Dear colleague,

The pH dependence of a cathodic current depends on which potential is held fixed while the pH changes. I derive the relation here for the first electron transfer to O$_2$ on carbon in alkali, and then put numbers to it.

\section*{Premises and conventions}

\begin{enumerate}
\item The symbol $j>0$ denotes the magnitude of the cathodic current density, corrected for transport. It is set by the forward rate of one elementary step, the first electron transfer. The reverse of this step is left out of $j$, and each forward event leads to the passage of a fixed number $n$ of electrons.
\item The proton activity is $a_{\mathrm H}$, and $\mathrm{pH}=-\log_{10}a_{\mathrm H}$. The elementary charge is $e>0$, Boltzmann's constant is $k$, and all electrodes are at the same temperature $T$.
\item $U_{\mathrm{SHE}}$ is the potential against the standard hydrogen electrode. $U_{\mathrm{RHE}}$ is the potential against a hydrogen electrode in the working solution, with H$_2$ at its standard fugacity. Liquid-junction potentials have been removed from both.
\item The activation free energy is linear in potential,
\begin{equation}
\Delta G^{\ddagger}=G_0+\alpha e\,U_{\mathrm{SHE}},\qquad 0<\alpha<1 .
\label{barrier}
\end{equation}
At fixed $U_{\mathrm{SHE}}$, neither $G_0$, nor $\alpha$, nor the rate prefactor $A$ depends on pH. This premise includes a surface and a double layer whose effects on the step do not change with pH at fixed $U_{\mathrm{SHE}}$.
\item The activities of O$_2$ at the surface and of water are the same in all solutions compared.
\end{enumerate}

\section*{The rate law and the order in protons}

The forward rate of an elementary step is proportional to the activities of its reactants. Products do not enter it. Three forms of the first electron transfer illustrate the consequence:
\begin{align}
\mathrm{O_2}+e^- &\to \mathrm{O_2^-}, \label{a}\\
\mathrm{O_2}+\mathrm{H_2O}+e^- &\to \mathrm{HO_2}+\mathrm{OH^-}, \label{b}\\
\mathrm{O_2}+\mathrm{H_3O^+}+e^- &\to \mathrm{HO_2}+\mathrm{H_2O}. \label{c}
\end{align}
Let $m$ be the order of the forward rate in $a_{\mathrm H}$. Step (\ref{a}) has no proton donor, so $m=0$. Step (\ref{b}) has water as donor, whose activity is fixed by premise 5, so again $m=0$. Step (\ref{c}) has hydronium as donor, so $m=1$.

With the fixed water activity absorbed in $A$, the current density is
\begin{equation}
j=n e A\,a_{\mathrm{O_2}}\,a_{\mathrm H}^{\,m}
\exp\!\left(-\frac{G_0+\alpha e U_{\mathrm{SHE}}}{kT}\right).
\label{rate}
\end{equation}
Define
\begin{equation}
S=\frac{kT\ln 10}{e}.
\label{S}
\end{equation}
Taking the decimal logarithm of equation (\ref{rate}), with $j$ divided by a unit current density, gives
\begin{equation}
\log_{10} j=C-m\,\mathrm{pH}-\frac{\alpha}{S}\,U_{\mathrm{SHE}},
\label{logshe}
\end{equation}
where $C$ collects the terms that depend on neither pH nor potential.

\section*{From SHE to RHE}

The two scales are connected by the equilibrium $\mathrm{H^+}+e^-\rightleftharpoons\frac12\mathrm{H_2}$. Let $\mu_e$ be the electrochemical potential of electrons in the SHE, with the inner potential of the solution as zero. At the SHE all species are in their standard states, so
\begin{equation}
\mu^\circ_{\mathrm{H^+}}+\mu_e=\tfrac12\mu^\circ_{\mathrm{H_2}} .
\label{sheeq}
\end{equation}
Let the RHE lie at potential $E$ against the SHE. Its electrons then have electrochemical potential $\mu_e-eE$, and its protons have chemical potential $\mu^\circ_{\mathrm{H^+}}+kT\ln a_{\mathrm H}$. Equilibrium at the RHE requires
\begin{equation}
\mu^\circ_{\mathrm{H^+}}+kT\ln a_{\mathrm H}+\mu_e-eE=\tfrac12\mu^\circ_{\mathrm{H_2}} .
\label{rheeq}
\end{equation}
Subtracting equation (\ref{sheeq}) leaves $eE=kT\ln a_{\mathrm H}$, or $E=-S\,\mathrm{pH}$. Since $U_{\mathrm{RHE}}=U_{\mathrm{SHE}}-E$,
\begin{equation}
U_{\mathrm{RHE}}=U_{\mathrm{SHE}}+S\,\mathrm{pH}.
\label{scales}
\end{equation}
Inserting $U_{\mathrm{SHE}}=U_{\mathrm{RHE}}-S\,\mathrm{pH}$ into equation (\ref{logshe}) gives
\begin{equation}
\log_{10} j=C+(\alpha-m)\,\mathrm{pH}-\frac{\alpha}{S}\,U_{\mathrm{RHE}} .
\label{logrhe}
\end{equation}

\section*{Rates at fixed potential}

Differentiating equations (\ref{logshe}) and (\ref{logrhe}) with respect to pH, each at its own fixed potential, yields
\begin{equation}
\left(\frac{\partial\log_{10}j}{\partial\,\mathrm{pH}}\right)_{U_{\mathrm{SHE}}}=-m,
\qquad
\left(\frac{\partial\log_{10}j}{\partial\,\mathrm{pH}}\right)_{U_{\mathrm{RHE}}}=\alpha-m .
\label{slopes}
\end{equation}
The difference $\alpha$ has a direct origin. Holding $U_{\mathrm{RHE}}$ fixed while the pH rises by one unit lowers $U_{\mathrm{SHE}}$ by $S$. By equation (\ref{barrier}) the barrier then falls by $\alpha eS=\alpha kT\ln 10$, which multiplies the rate by $10^{\alpha}$.

For $m=0$ the current is therefore independent of pH on the SHE scale and grows with pH on the RHE scale. For $m=1$ it falls with pH on both scales, because $\alpha<1$.

\section*{Potentials at fixed current}

Along a line of constant $j$, the differential of equation (\ref{logshe}) vanishes:
\begin{equation}
0=-m\,d\mathrm{pH}-\frac{\alpha}{S}\,dU_{\mathrm{SHE}} .
\end{equation}
Hence
\begin{equation}
\left(\frac{\partial U_{\mathrm{SHE}}}{\partial\,\mathrm{pH}}\right)_{j}=-\frac{m}{\alpha}\,S .
\label{ushift}
\end{equation}
Equation (\ref{scales}) adds $S$ to this slope when the potential is read against the RHE:
\begin{equation}
\left(\frac{\partial U_{\mathrm{RHE}}}{\partial\,\mathrm{pH}}\right)_{j}=S\left(1-\frac{m}{\alpha}\right).
\label{rshift}
\end{equation}
A positive slope is a gain for a cathodic reaction, since the same current then flows at a less reducing potential on the chosen scale. For $m=0$ the gain on the RHE scale is $S$ per pH unit, whatever the value of $\alpha$. Conversely, within these premises a measured slope equal to $S$ implies $m=0$. It does not distinguish step (\ref{a}) from step (\ref{b}), as both have this order.

\section*{Why a fixed driving force does not fix the rate}

Step (\ref{b}) consumes one electron and makes one hydroxide ion, so you may expect its rate to be constant on the RHE scale. Its equilibrium potential is constant there, but its rate is not. To see this, write the forward and reverse rates as
\begin{equation}
v_f=k_f\,e^{-\alpha eU_{\mathrm{SHE}}/kT},\qquad
v_r=k_r\,a_{\mathrm{OH}}\,e^{(1-\alpha)eU_{\mathrm{SHE}}/kT}.
\label{fr}
\end{equation}
The exponent of $v_r$ follows because the reaction free energy changes by $eU_{\mathrm{SHE}}$ for one electron, and the reverse barrier is the forward barrier minus the reaction free energy. The fixed activities of O$_2$, water and HO$_2$ are contained in $k_f$ and $k_r$. Water autoionization gives $a_{\mathrm{OH}}=K\,10^{\mathrm{pH}}$, where $K$ is the ionization constant times the fixed water activity. Setting $v_f=v_r$ gives
\begin{equation}
U_{\mathrm{SHE}}^{\mathrm{eq}}=\frac{kT}{e}\ln\frac{k_f}{k_rK}-S\,\mathrm{pH},
\qquad
U_{\mathrm{RHE}}^{\mathrm{eq}}=\frac{kT}{e}\ln\frac{k_f}{k_rK}.
\label{equil}
\end{equation}
At fixed $U_{\mathrm{RHE}}$, the logarithm of $v_f$ rises by $\alpha$ per pH unit. That of $v_r$ rises by $1-(1-\alpha)=\alpha$. Both rates grow by the same factor, so their ratio, and with it the driving force, stays constant while the rates themselves increase.

\section*{Illustration: a model carbon electrode in alkali}

Take a model carbon electrode at $T=298.15$ K that obeys the premises above, with an assumed transfer coefficient $\alpha=0.5$. Equation (\ref{S}) gives $S=59.2$ mV. Let the made-up reading at pH 12 be $j=0.20$ mA\,cm$^{-2}$ at $U_{\mathrm{RHE}}=0.80$ V. By equation (\ref{scales}) this potential is $U_{\mathrm{SHE}}=0.0901$ V.

Now raise the pH to 13.5. Equations (\ref{slopes}) and (\ref{rshift}), applied over this finite interval because their slopes are constant, predict:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $m=0$ & $m=1$ \\
\hline
$j$ at the original $U_{\mathrm{RHE}}$ (mA\,cm$^{-2}$) & 1.12 & 0.0356 \\
$U_{\mathrm{RHE}}$ at the original $j$ (V) & 0.889 & 0.711 \\
\hline
\end{tabular}
\end{center}

For electron transfer without a proton, or with water as donor, the current at fixed $U_{\mathrm{RHE}}$ is multiplied by 5.62. At fixed current the potential gains 88.7 mV on the RHE scale and does not move on the SHE scale. With hydronium as donor, the potential at fixed current instead drops by 88.7 mV on the RHE scale. In this model, the sign of the shift you read against the RHE therefore separates the two proton orders.

The plot below shows $j$ against $U_{\mathrm{RHE}}$ at pH 12 and pH 13.5, with $T=298.15$ K and $\alpha=0.5$ held fixed and both proton orders matched to the same reading at pH 12. Raising the pH moves the line to higher potential for $m=0$ and to lower potential for $m=1$, without changing its slope. Where the two shifted lines cross the marked potential and the marked current, you can read off the four entries of the table.

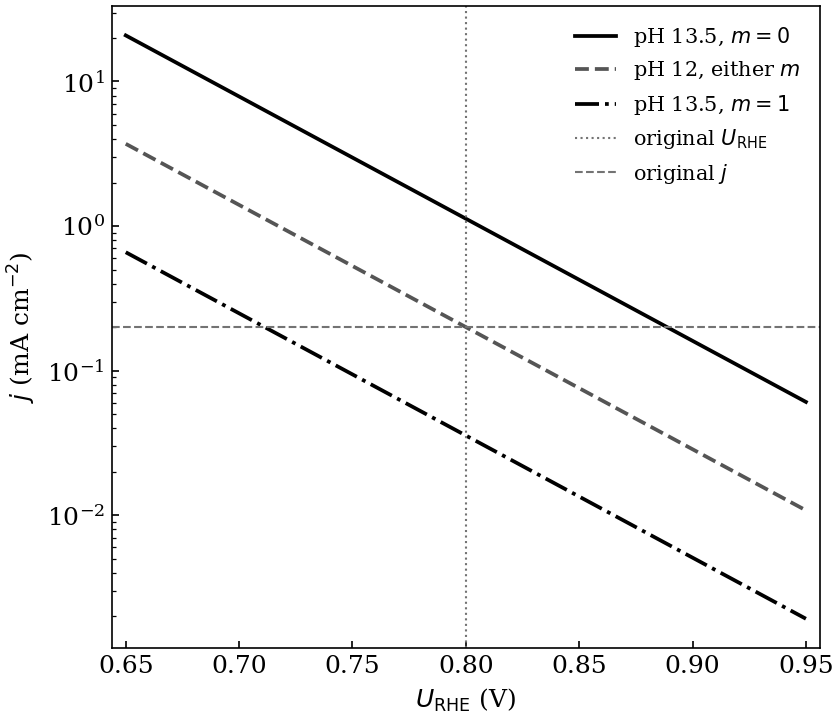

